# Hopping time from conductivity: limits and scaling

## Model and dimensions

A singly charged defect moves in an isotropic three-dimensional liquid. At infinite dilution and in linear response, the Nernst–Einstein relation converts its molar conductivity $\lambda$ into a diffusion coefficient $D=RT\lambda/F^2$, with gas constant $R$, temperature $T$ and Faraday constant $F$.

Assume two independent motions: vehicular diffusion with coefficient $D_v$, and instantaneous Grotthuss hops of length $l$, forming a Poisson process with mean waiting time $\tau$. Successive hops turn through independent angles $\theta$ with uniform azimuth, regardless of timing. Let $g=\langle\cos\theta\rangle$, with $|g|<1$.

**Predict:** how far do dimensions fix $\tau$?

Five quantities built from length and time leave three groups: $D\tau/l^2$, $x=D_v/D$ and $g$. Hence $\tau=(l^2/D)\,\Phi(x,g)$. At fixed $x$ and $g$, $\tau$ scales as $l^2/(T\lambda)$.

## Short and long times

Each turn multiplies the mean direction by $g$, so hops $k$ apart have mean scalar product $l^2g^k$. After $n$ hops,

$$\frac{\langle r_n^2\rangle}{l^2}=n+2\sum_{k=1}^{n-1}(n-k)g^k=nf-\frac{2g(1-g^n)}{(1-g)^2},\qquad f=\frac{1+g}{1-g}.$$

At time $t$, Poisson averaging gives $\langle n\rangle=t/\tau$ and $\langle g^n\rangle=e^{-s}$, where $s=(1-g)t/\tau$. Adding the vehicular displacement gives

$$\frac{\langle r^2\rangle}{6t}=D_v+\frac{l^2}{6\tau}\left[f-(f-1)\frac{1-e^{-s}}{s}\right].$$

**Predict:** does correlation matter early or late?

For $s\ll1$ the bracket is $1+(f-1)s/2+O(s^2)$, so correlation drops out at leading order. For $s\gg1$ it is $f-(f-1)/s$, plus an exponentially small term. The crossover lies at $t_c=\tau/(1-g)$. The steady conductivity corresponds to $t\to\infty$:

$$\frac{RT\lambda}{F^2}=D_v+\frac{fl^2}{6\tau}.$$

For $0\le x<1$, therefore,

$$\boxed{\tau=\frac{f\tau_0}{1-x}},\qquad \tau_0=\frac{l^2}{6D}.$$

## Small and large vehicular share

**Predict:** where is $\tau$ most sensitive to $\lambda$?

For $x\ll1$, hopping dominates and $\tau=f\tau_0(1+x+\dots)$. As $x\to1$, $\tau$ diverges, and so does its sensitivity at fixed $T$, $l$, $g$ and $D_v$:

$$\frac{\partial\ln\tau}{\partial\ln\lambda}=-\frac{1}{1-x}.$$

Equivalently, $D=D_v(1+\tau_\times/\tau)$ with $\tau_\times=fl^2/(6D_v)$. Slow hops add the relative correction $\tau_\times/\tau$ to vehicular diffusion; fast hops receive the relative correction $\tau/\tau_\times$ from it. The mechanisms contribute equally at $\tau=\tau_\times$, where $x=1/2$ and $\lambda_\times=2F^2D_v/(RT)$.

## Weak and strong correlation

**Predict:** at fixed $\lambda$, must hops that tend to reverse be more or less frequent?

More frequent, since $\tau\propto f$ and $f<1$ for $g<0$. Expanding $f$, with $0<\epsilon\ll1$, gives:

| Regime | $g$ | $f$ |
|---|---|---|
| Reversing | $-1+\epsilon$ | $(\epsilon/2)(1+\epsilon/2+\dots)$ |
| Weakly correlated | near $0$ | $1+2g+\dots$ |
| Persistent | $1-\epsilon$ | $2/\epsilon-1$ |

Defining the crossovers by a factor of two in $f$ places them at $g=\pm1/3$.

## Numbers for hydroxide

For OH⁻ in water, take as given $T=$ 298.15 K and $\lambda=$ 198 S cm²/mol, so $D=$ 5.27 × 10⁻⁹ m²/s. Assume the model parameters $l=$ 0.25 nm and $D_v=$ 2.0 × 10⁻⁹ m²/s.

**Predict:** which mechanism carries more current?

Hopping does: $x=$ 0.379, and $\lambda$ exceeds $\lambda_\times=$ 150 S cm²/mol. With $\tau_0=$ 1.98 ps, three assumed correlations give these model times:

| $g$ | $f$ | $\tau$ (ps) | $t_c$ (ps) | $\tau_\times$ (ps) |
|---|---|---|---|---|
| $-1/3$ | $1/2$ | 1.59 | 1.19 | 2.60 |
| $0$ | $1$ | 3.18 | 3.18 | 5.21 |
| $1/3$ | $2$ | 6.37 | 9.55 | 10.4 |

The first-order estimate $f\tau_0(1+x)$ falls short by the fraction $x^2$, here 14%. A small relative error in $\lambda$ is amplified 1.61 times in $\tau$. All three rows reproduce the same conductivity: given $l$ and $D_v$, it determines $\tau/f$, and separating out $\tau$ requires $g$.

The hopping time $\tau$ is plotted against $\lambda$ on logarithmic axes for the three correlations, at fixed $T=$ 298.15 K, $l=$ 0.25 nm and $D_v=$ 2.0 × 10⁻⁹ m²/s. Well above $\lambda_\times$, hopping dominates and the curves approach $\tau\propto1/\lambda$; below it they steepen and diverge as $\lambda$ falls to $\lambda_\times/2=$ 75.1 S cm²/mol, where vehicular diffusion alone carries the current. Correlation only shifts a curve by the factor $f$, so the line at the hydroxide conductivity meets each curve at a different $\tau$.

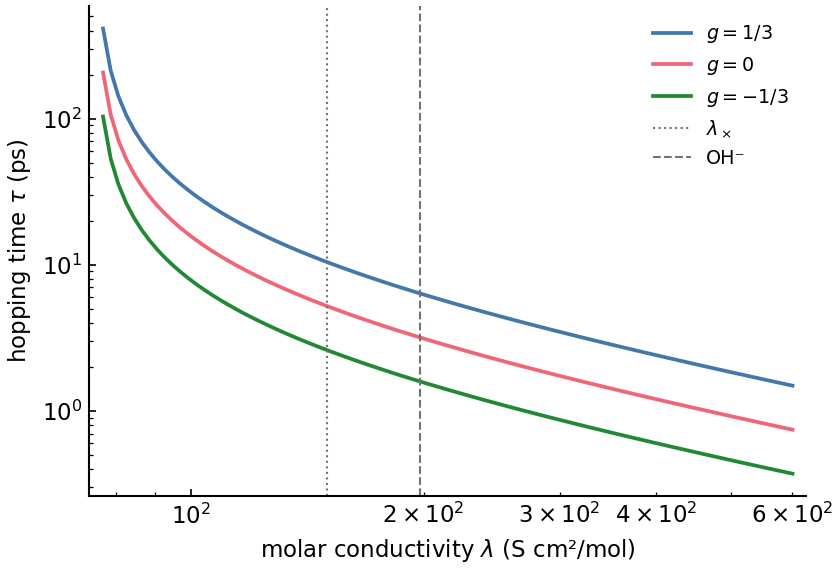

